# Moving an interstitial only when the light is on

**Need.** Within 100 s of illumination, interstitial atoms must spread by at least 50 nm (rms). During 100 s in the dark, fewer than 1 in 100 may hop. Choose a temperature and a carrier density.

The defect is a model with round, roughly silicon-like parameters. In the light, each capture of an electron or a hole leaves the atom on top of an energy hill, and it rolls half a period left or right. In the dark it must climb a 0.3 eV barrier by thermal motion.

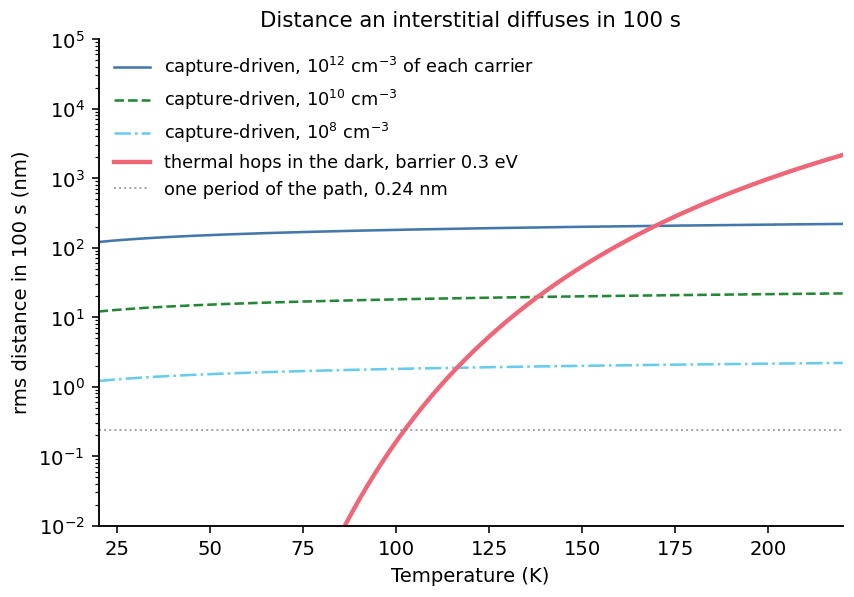

**Temperature: set by the dark.** One hop covers a period, 0.24 nm. If a small fraction $f$ of the atoms has hopped once, the rms distance is $0.24\sqrt{f}$ nm. For $f=0.01$ this is 0.024 nm. Find where the thick salmon curve reaches that height: this is your temperature ceiling. Liquid nitrogen, at 77 K, lies a little over 10 K below it. There the curve has already left the bottom of the frame, so $f<(0.01/0.24)^2\approx0.002$.

**Density: set by the light.** Compare the three capture-driven curves: a hundredfold density gives a tenfold distance, because a random walk grows as the square root of the number of steps. At 77 K the green dashed curve reads about 17 nm, so the smallest sufficient density is

$$10^{10}\times\left(\frac{50}{17}\right)^2\approx 9\times10^{10}\ \text{cm}^{-3}.$$

**Choice:** 77 K and $2\times10^{11}$ cm$^{-3}$ of each carrier. The expected spread is $17\sqrt{20}\approx76$ nm, a margin of 1.5 in distance and 2.3 in density.

**What needs control.** Cooling to 20 K would still leave $12\sqrt{20}\approx54$ nm. Warming by a few tens of kelvin, however, multiplies the dark motion by powers of ten. This tolerance to cooling assumes fixed capture cross sections; in a real defect they can change with temperature, so the density would need checking at 77 K.